Student: My attempt at the first Wien effect is marked wrong. Take point ions ±q, q = ze, each of density n and mobility μ = D/(kB T) = 1/(6πηa), with diffusivity D and Stokes radius a, in an unbounded solvent of permittivity ε and viscosity η. In SI units, define lB = q²/(4πε kB T), κ² = 8π lB n and, for a steady uniform field E, x = qE/(κ kB T).

An ion drifts a Debye length in time 1/(xDκ²), but its atmosphere needs 1/(Dκ²) to form. So for x ≫ 1 the whole atmosphere is stripped. The relaxation and electrophoretic corrections both vanish, and the conductivity σ reaches σ₀ = 2nq²μ.

Lecturer: Test that on the Dean–Kawasaki equations, linearised about uniform densities:

∂δn±/∂t = D∇²δn± ∓ μqE·∇δn± ± μqn∇²φ + √(2Dn) ∇·ξ±,
−ε∇²φ = qc.

Here ξ± are independent unit white noises, c = δn₊ − δn₋ and s = δn₊ + δn₋. Incompressible flow drops out at this order. Use modes exp(iκk·r), with u the cosine between k and E. Then (s, c) relaxes with rate matrix Dκ²M, where M has diagonal entries k², k² + 1 and both off-diagonal entries ixku.

Write the spectra as ⟨|s|²⟩ = 2nS, ⟨|c|²⟩ = 2nQ, ⟨sc*⟩ = 2niB. The steady covariance 2nC obeys MC + CM† = 2k²I, with I the identity:

k²S + xkuB = k²,
(k² + 1)Q − xkuB = k²,
(2k² + 1)B = xku(S − Q).

Stripped, uncorrelated ions have Q = 1. Add the first two equations.

Student: k²S + (k² + 1)Q = 2k², whatever the field. So I get S = 1 − 1/k², a negative variance for k < 1! But the ion does outrun its neighbours.

Lecturer: It outruns its counterions; like ions drift together. "The whole atmosphere is stripped" is your faulty line. Solve instead, with w = √(1 + x²u²):

B = xku/[(2k² + 1)(k² + w²)],
S − Q = 1/(k² + w²),
1 − Q = (2k² + w²)/[(2k² + 1)(k² + w²)].

As x → ∞ at u ≠ 0, the cation–anion correlation n(S − Q − 2iB)/2 vanishes, but 1 − Q → 1/(2k² + 1). A deficit of like ions, of range √2/κ, survives.

Student: A spherical cloud pulls in no direction. Why should it matter?

Lecturer: It is charged, so the field drags it, and the solvent, backwards. The mean current is σ₀E + μq²⟨s δE⟩ + q⟨cv⟩, where δE = −∇φ and v is the Stokes flow driven by the linearised force density qcE. Their Fourier components along E are −iuqc/(εκk) and (1 − u²)qEc/(ηκ²k²). Subtract the self term, already counted in μ, by replacing Q with Q − 1. Integration over modes gives

σ/σ₀ = 1 − lB κ g − κa h,

g = [2/(πx)] ∫₀¹du ∫₀^∞dk kuB = ∫₀¹ u² du/(2w + √2),

h = (3/π) ∫₀¹du (1 − u²) ∫₀^∞dk (1 − Q) = 1/√2 + (3/2) ∫₀¹ (1 − u²) du/(2w + √2).

The relaxation factor g goes from (1 − 1/√2)/3 at x ≪ 1 to 1/(4x) at x ≫ 1. The electrophoretic factor h falls from 1 to 1/√2, not to zero.

Student: How large is my error?

Lecturer: Model KBr in methanol as fully dissociated, z = 1, with assumed values ε/ε₀ = 30 and a = 0.3 nm, and assume isothermal pulses long enough for a steady state. At 0.1 mol/m³ and 300 K, a pulse of 0.01 V/nm has x = 7.30. In this model relaxation removes 0.28% of σ₀ and electrophoresis 1.38%, where you put zero for both. The rise above the weak-field conductivity is 0.89% of σ₀; you predict 2.55%, too large by a factor of 2.9. Even as x → ∞, you overshoot σ by κa/√2 = 1.12% of σ₀.

How much of the lost conductivity does a stronger field win back? The plot shows the two losses and their sum against E for the same solution, at 0.1 mol/m³ and 300 K. Beyond x = 1 the relaxation loss dies away, as you expected, but the electrophoretic loss only eases from 1.59% towards 1.12% of σ₀, the floor set by the surviving deficit of like ions.

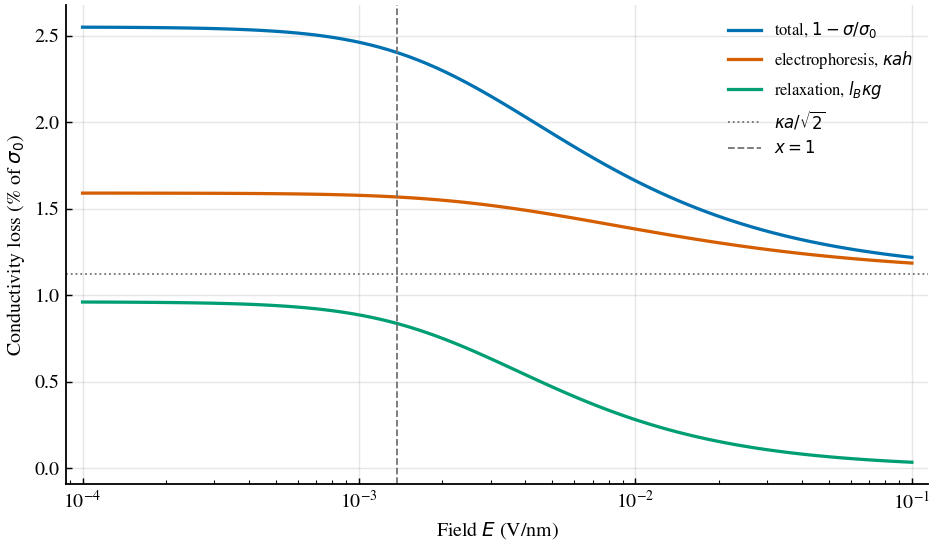

